A model liquid has heat-capacity ratio $\gamma=1.5$ and sound speed $c$. Linearised hydrodynamics gives its density-fluctuation spectrum at wave number $k$: a central line and two sound lines near $\omega=\pm ck$. For small $k$, the central area divided by both sound areas together is $\gamma-1$.

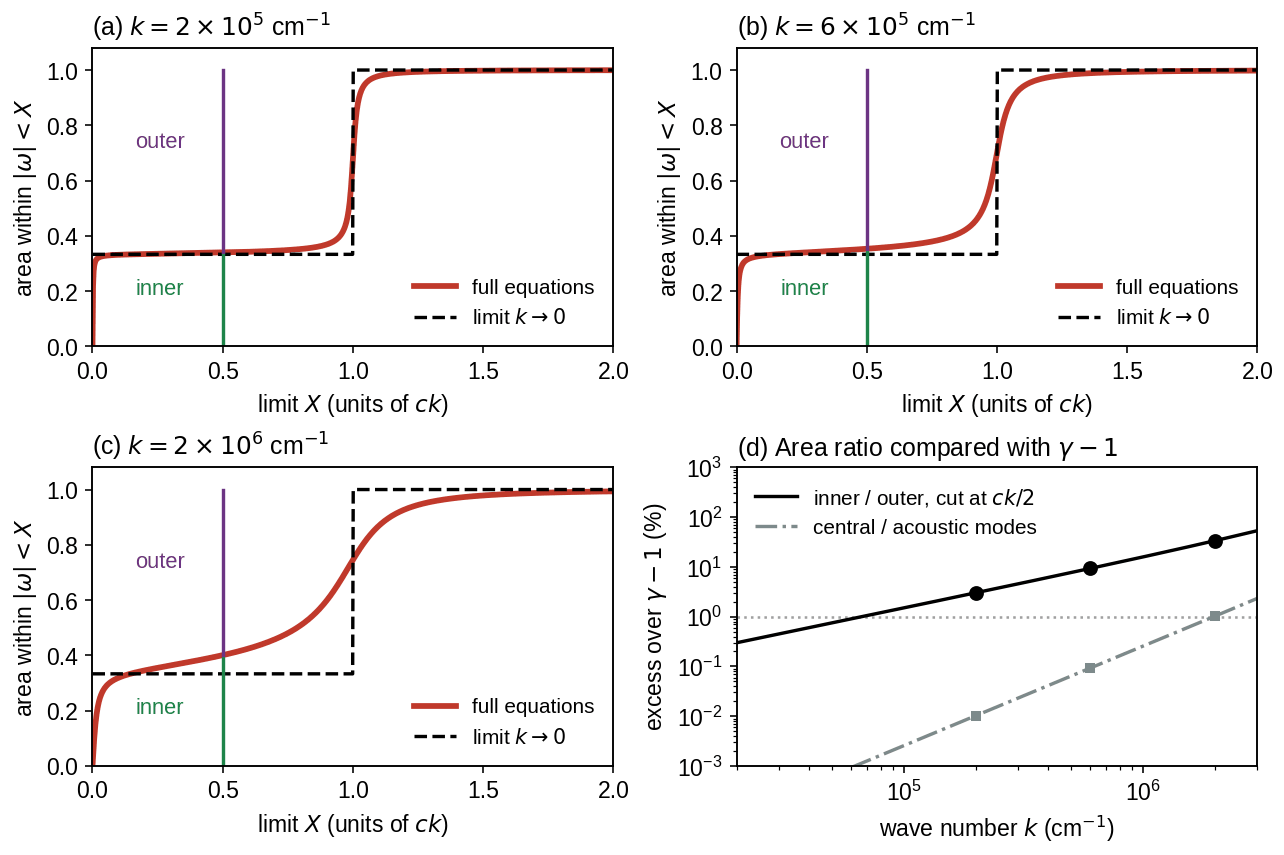

**Exercise**

1. Up to which $k$ does $\gamma-1$ hold within 1% if you cut the spectrum at $|\omega|=ck/2$? And if you separate the overlapping modes?
2. Use panel (c) to find what spoils the cut.
3. How does each range change for a tolerance of 0.1%?

**Solution**

1. In (d), follow the dotted line to its two crossings. The cut works up to $k\approx7\times10^4\ \text{cm}^{-1}$, the modes up to about $2\times10^6\ \text{cm}^{-1}$, a range some 30 times wider.

2. Where the vertical line changes colour, the inner area is 0.40, so the ratio is $0.40/0.60=0.67$ instead of 0.5, a third too high. The red curve climbs well before $X=1$: the broad sound lines spill into the inner region and are counted as central.

3. Over the decade between the outer markers, the black error grows about tenfold, the grey one a hundredfold. So the cut's limit falls tenfold, to about $7\times10^3\ \text{cm}^{-1}$ (extrapolated), but the modes' limit only by $\sqrt{10}$, to about $6\times10^5\ \text{cm}^{-1}$.